# How does the purity of distilled oxygen respond to more stages, more product draw or a smaller volatility?

## Question

I am modelling a cryogenic column that removes a trace of a less volatile ("heavy") impurity from oxygen process gas. Saturated vapour with an impurity mole fraction of 1.0 × 10⁻⁵ enters below the lowest of 20 ideal stages. A total condenser at the top liquefies all the vapour that reaches it. Part is drawn off as product, and the rest runs back down at a reflux ratio of 4. The liquid leaving the lowest stage is drained. For my model impurity I assume that oxygen is 1.5 times as volatile as the impurity.

Which way does the impurity in the product move, and by how much, if I make these changes one at a time?

1. The entering vapour is twice as dirty.
2. I add 10 stages.
3. I take the product as vapour from a partial condenser, at the same reflux ratio.
4. I draw 10% more product at the same vapour flow.
5. The relative volatility drops by an assumed 2.5%.
6. I draw twice as much product at the same vapour flow. Can extra stages make up for that?

I would like to see how to predict each answer before calculating it.

## Answer

All six answers follow from one recurrence. The numbers are those of your model, since they rest on the assumed volatility.

### Premises and notation

The column is in a steady state. The molar flows of vapour $V$ and liquid $L$ are the same on every stage, and the product flow is $P=V-L$. Define

$$R=\frac{L}{P},\qquad r=\frac{L}{V}=\frac{R}{R+1}.$$

Number the stages $1,\dots,N$ from the top. The vapour and liquid leaving stage $n$ have impurity mole fractions $y_n$ and $x_n$. The entering vapour has $y_{N+1}$ and the product has $x_P$.

On an ideal stage the two outgoing streams are in equilibrium, $x_n/(1-x_n)=\alpha y_n/(1-y_n)$. Here $\alpha>1$ is the volatility of oxygen relative to the impurity, taken to be the same on all stages. We work in the trace limit $x_n\ll1$, where this becomes $x_n=\alpha y_n$. The total condenser gives product and reflux the composition of the top vapour, so $x_P=y_1$.

### The purification factor

An impurity balance around the condenser and the top $n$ stages reads $Vy_{n+1}=Lx_n+Px_P$. Dividing by $V$ gives

$$y_{n+1}=Ay_n+\frac{x_P}{R+1},\qquad A=\alpha r=\frac{\alpha R}{R+1}. \tag{1}$$

The number $A=Lx_n/(Vy_n)$ is the impurity flow leaving a stage downward divided by the flow leaving it upward.

Start from $y_1=x_P$ and apply (1) $N$ times. For $A\neq1$ the purification factor $D_N=y_{N+1}/x_P$ is

$$D_N=A^N+\frac{A^N-1}{(R+1)(A-1)}. \tag{2}$$

A second form shows the signs. By (1), the first step down the column is $y_2-y_1=(1-1/\alpha)Ax_P$, and each later step is $A$ times the one above it. Adding the steps gives, for any $A$,

$$D_N=1+\left(1-\frac1\alpha\right)\sum_{k=1}^{N}A^k. \tag{3}$$

Every term is positive, so $D_N$ increases with each of $N$, $r$ and $\alpha$.

Your column has $r=$ 0.80 and $A=$ 1.2. Equation (2) gives $D_N=$ 75.7, so the product has an impurity mole fraction of 1.32 × 10⁻⁷. Below, $f$ is the new $x_P$ divided by this one: $f>1$ means a dirtier product.

### 1. Twice the impurity in the feed

**Reasoning.** The balances and the trace equilibrium are linear in the mole fractions. Doubling all of them gives another solution, so $f=2$.

**Calculation.** Equation (2) does not contain the feed composition. $D_N$ is unchanged and $x_P$ becomes 2.64 × 10⁻⁷.

### 2. More stages

**Reasoning.** Dividing (1) by $x_P$ gives

$$D_{N+1}=AD_N+\frac1{R+1}.$$

Each added stage multiplies $D_N$ by more than $A$. The additive term is 0.20, against 90.8 for the first term, so the excess is small here. For $m$ added stages, expect $f$ just below $A^{-m}$, which is 0.162.

**Calculation.** With 30 stages, (2) gives a purification factor of 474, so $f=$ 0.160.

### 3. A partial condenser

**Reasoning.** Treat the partial condenser as an equilibrium stage. The product is now vapour of composition $y_0=x_P$, and the reflux has $x_0=\alpha y_0$. The reflux is dirtier than the product, so the condenser itself separates. Its balance, $Vy_1=L\alpha y_0+Py_0$, is (1) with $n=0$. The recurrence starts one step earlier and you gain one stage. Expect $f$ just below $1/A$, which is 0.833.

**Calculation.** The purification factor becomes $D_{N+1}=$ 91.0, so $f=$ 0.832.

### 4. Slightly more product

**Reasoning.** At fixed $V$, extra product comes out of the reflux. The fraction $P/V$ rises from 0.20 to 0.22, and $r$ and $A$ are both multiplied by $q=$ 0.975. The product gets dirtier.

The $k$-th term of (3) is multiplied by $q^k$, and no term shrinks more than the last. Hence $1<f<q^{-N}$, an upper bound of 1.66.

For an estimate, use the mean exponent of the sum. Counting back from $k=N$, the terms fall by $1/A$ per step. Extending this geometric series to infinity, its weighted mean lies

$$\frac{\sum_{j\ge0}jA^{-j}}{\sum_{j\ge0}A^{-j}}=\frac1{A-1}$$

steps below $N$. The effective exponent is thus $k_{\rm eff}=N-1/(A-1)=$ 15, and we expect $f\approx q^{-k_{\rm eff}}=$ 1.46.

**Calculation.** Now $R=$ 3.55 and $A=$ 1.17. Equation (2) gives $D_N=$ 51.7, so $f=$ 1.46. Drawing 10% more product raises its impurity fraction by 46%.

### 5. A smaller relative volatility

**Reasoning.** The new volatility is $\alpha'=$ 1.4625. This lowers $A$ by the same factor as change 4, so the sum in (3) is the same in both cases. This time the prefactor also falls, being divided by

$$g=\frac{1-1/\alpha}{1-1/\alpha'},$$

which is 1.054. The product should therefore be dirtier than in change 4, with $f\approx g\,q^{-k_{\rm eff}}=$ 1.54.

**Calculation.** Equation (2), with the original reflux ratio and $A=$ 1.17, gives $D_N=$ 49.1 and $f=$ 1.54.

### 6. Twice the product

**Reasoning.** Now $R=$ 1.5 and $A=$ 0.90, which is below 1. Since $y_N<y_{N+1}$, the drained liquid carries an impurity flow

$$Lx_N=AVy_N<AVy_{N+1}.$$

The drain thus removes less than the fraction $A$ of the incoming impurity. The rest leaves with the product, so $Px_P>(1-A)Vy_{N+1}$. For any number of stages,

$$D_N<D_\infty=\frac1{(R+1)(1-A)}=\frac1{1-R(\alpha-1)}. \tag{4}$$

This ceiling is also the limit of (2) as $A^N\to0$. Here it is 4, so expect $f$ above 18.9.

**Calculation.** Equation (2) gives $D_N=$ 3.64, so $f=$ 20.8. Adding 10 stages now raises the purification factor to 3.87. By (4), no number of stages restores the original 75.7.

The boundary between changes 4 and 6 is $A=1$, that is, $R=1/(\alpha-1)$. There (3) gives $D_N=1+N/(R+1)$, which still grows without limit, but linearly. For $A>1$ the growth is exponential. Purification without limit in $N$ therefore requires

$$R\ge\frac1{\alpha-1},\qquad\text{equivalently}\qquad\frac PV\le1-\frac1\alpha.$$

Your column reaches this boundary at $R=$ 2.0, or 1.67 times the original draw, where its purification factor is 7.67.

When can extra stages make up for a larger product draw? The plot shows $D_N$ on a logarithmic axis against $N$ for four draws, at the same vapour flow and with $\alpha=$ 1.5. With 10% more product the growth is still exponential and a few extra stages restore the original 75.7, but at $A=1$ it is only linear in $N$, and at twice the draw $D_N$ levels off towards its ceiling of 4.

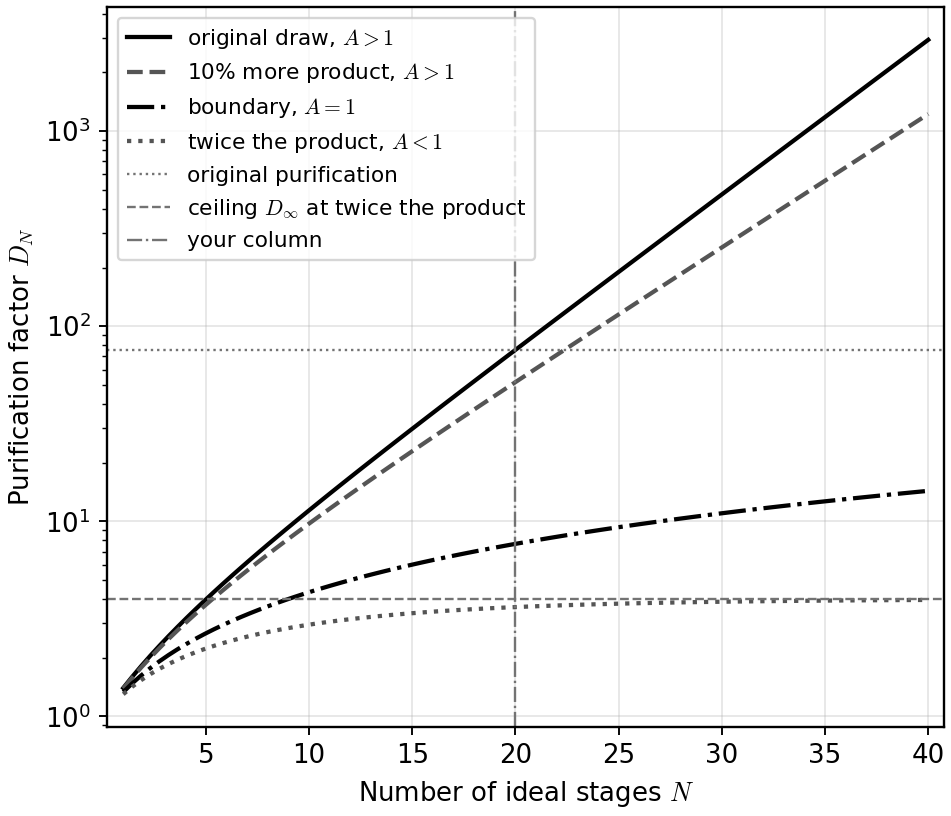

### Predictions and results

| Change | Predicted $f$ | Calculated $f$ | Purification factor |
|---|---|---|---|
| 1. Feed twice as dirty | 2 | 2 | 75.7 |
| 2. 10 more stages | just below 0.162 | 0.160 | 474 |
| 3. Partial condenser | just below 0.833 | 0.832 | 91.0 |
| 4. 10% more product | about 1.46 | 1.46 | 51.7 |
| 5. Smaller volatility | about 1.54 | 1.54 | 49.1 |
| 6. Twice the product | above 18.9 | 20.8 | 3.64 |